# Appendix: Emitted and local temperatures at a high-transmission interface

## Question

A model gallium arsenide–aluminium arsenide interface has a high transmission. How does its thermal boundary conductance, defined with local temperatures, respond when

1. the transmission is lowered,
2. the carriers in the aluminium arsenide become faster while the transmission from the gallium arsenide is held fixed,
3. both heat capacities are halved, or
4. the interface becomes one of the diffuse mismatch model?

## Premises and conventions

Gallium arsenide is side 1 and aluminium arsenide is side 2. Heat flux $q$ per area is positive from 1 to 2. On side $i$ the carriers are grey: they have one speed $v_i$ and a volumetric heat capacity $C_i$, constant over the small temperature differences considered. Energies are counted from a common equilibrium state.

Carriers arrive at the interface isotropically over their hemisphere, with emitted temperature $T_i^{\rm e}$. Those leaving it are also isotropic over theirs. The fraction of incident energy transmitted from side $i$ to side $j$ is $t_{ij}$. The local temperature $T_i$ is energy-equivalent: equilibrium carriers at $T_i$ have the energy density actually present beside the interface. The two conductances are

$$G_L=\frac{q}{T_1^{\rm e}-T_2^{\rm e}},\qquad G=\frac{q}{T_1-T_2}.$$

## Result

With $\mu$ the cosine of the angle to the normal, a hemisphere of carriers carries, per kelvin, the flux

$$m_i=\frac{C_iv_i}{2}\int_0^1\mu\,d\mu=\frac{C_iv_i}{4}.$$

The net flux vanishes at equal emitted temperatures, so $m_1t_{12}=m_2t_{21}$. Hence $G_L=m_1t_{12}$.

The carriers leaving the interface into side 1 are partly reflected and partly transmitted. Their temperature $\theta_1$ follows from

$$m_1\theta_1=(1-t_{12})m_1T_1^{\rm e}+t_{21}m_2T_2^{\rm e},$$

which gives $\theta_1=T_1^{\rm e}-t_{12}(T_1^{\rm e}-T_2^{\rm e})$. Each hemisphere holds half of the states, so $T_1$ is the mean of $T_1^{\rm e}$ and $\theta_1$. The same argument on side 2 gives

$$T_1=T_1^{\rm e}-\frac{t_{12}}{2}(T_1^{\rm e}-T_2^{\rm e}),\qquad T_2=T_2^{\rm e}+\frac{t_{21}}{2}(T_1^{\rm e}-T_2^{\rm e}).$$

Subtraction yields

$$G=\frac{G_L}{1-(t_{12}+t_{21})/2}.$$

Since $t_{12}/G_L=1/m_1$ and $t_{21}/G_L=1/m_2$, the same result in resistances is

$$\frac1G=\frac1{G_L}-\frac12\left(\frac1{m_1}+\frac1{m_2}\right).$$

The subtracted term does not contain the transmission.

## Prediction by reasoning

**1. Lower transmission.** With $m_1$ and $m_2$ fixed, $1/G$ and $1/G_L$ rise by the same amount. Because $1/G$ starts from the smaller value, $G$ falls by the larger fraction.

**2. Faster carriers on side 2.** With $t_{12}$ fixed, $G_L=m_1t_{12}$ does not change. A larger $m_2$ lowers $t_{21}=t_{12}m_1/m_2$, so $T_2$ moves closer to $T_2^{\rm e}$ and the local temperature jump grows at given flux. Thus $G$ falls, although the carriers are faster.

**3. Halved heat capacities.** With speeds and transmissions fixed, $m_1$ and $m_2$ halve. Both conductances halve, and $G/G_L$ stays the same.

**4. Diffuse mismatch.** A carrier leaving the interface has lost the memory of its side of origin, so $1-t_{12}=t_{21}$. The correction then gives $G=2G_L$. Together with $m_1t_{12}=m_2t_{21}$ this fixes

$$t_{12}=\frac{m_2}{m_1+m_2},\qquad G=\frac{2m_1m_2}{m_1+m_2}.$$

The initial sum $t_{12}+t_{21}$ exceeds 1 in the model below. The ratio $t_{21}/t_{12}=m_1/m_2$ is unchanged, so both transmissions fall, and both conductances with them.

## Calculation

The assumed parameters are $C_1=$ 1.7 × 10⁶ J/(m³ K), $C_2=$ 1.7 × 10⁶ J/(m³ K), $v_1=$ 2000 m/s, $v_2=$ 2200 m/s and $t_{12}=$ 0.9. All conductances below are therefore the model's. Change 1 sets $t_{12}$ to 0.8; change 2 sets $v_2$ to 2400 m/s.

For changes 1 and 2, let $\delta$ be the increase in $1/G$. Then

$$\frac{G'}{G}=\frac{1}{1+G\delta},$$

where the prime marks the changed value. The increases are

$$\delta_1=\frac1{m_1}\left(\frac1{t_{12}'}-\frac1{t_{12}}\right),\qquad \delta_2=\frac12\left(\frac1{m_2}-\frac1{m_2'}\right).$$

They equal 1.63 × 10⁻¹⁰ m² K/W and 4.46 × 10⁻¹¹ m² K/W, against an initial $1/G$ of 1.84 × 10⁻¹⁰ m² K/W.

| Case | $t_{12}$ | $t_{21}$ | $G_L$ in W/(m² K) | $G$ in W/(m² K) | Change of $G$ in % |
|---|---|---|---|---|---|
| Initial | 0.9 | 0.818 | 7.65 × 10⁸ | 5.43 × 10⁹ | 0 |
| 1. Lower transmission | 0.8 | 0.727 | 6.80 × 10⁸ | 2.88 × 10⁹ | −47.0 |
| 2. Faster side 2 | 0.9 | 0.750 | 7.65 × 10⁸ | 4.37 × 10⁹ | −19.5 |
| 3. Halved heat capacities | 0.9 | 0.818 | 3.82 × 10⁸ | 2.71 × 10⁹ | −50 |
| 4. Diffuse mismatch | 0.524 | 0.476 | 4.45 × 10⁸ | 8.90 × 10⁸ | −83.6 |

All four signs agree with the reasoning. In change 1, $G_L$ falls by 11.1 %, but $G$ by 47.0 %. In change 4 the ratio $G/G_L$ drops from 7.10 to 2, so the local conductance again loses the larger fraction.

The local conductance $G$ is compared with the emitted-temperature conductance $G_L$ as $t_{12}$ varies, with $C_1=$ 1.7 × 10⁶ J/(m³ K), $C_2=$ 1.7 × 10⁶ J/(m³ K), $v_1=$ 2000 m/s and $v_2=$ 2200 m/s held fixed. The two nearly coincide at low transmission, but towards high transmission $G$ rises far more steeply than $G_L$. The vertical lines mark the initial interface, change 1 and the diffuse mismatch model.

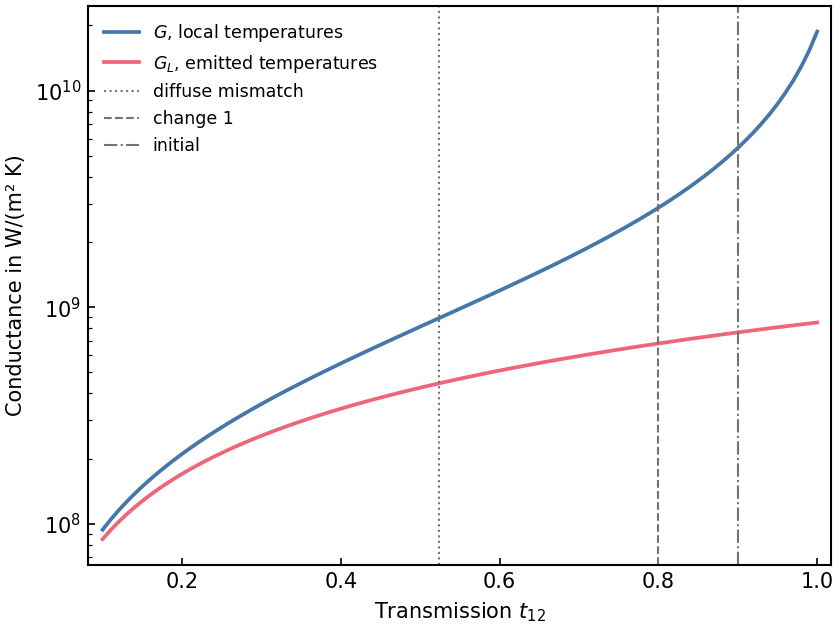

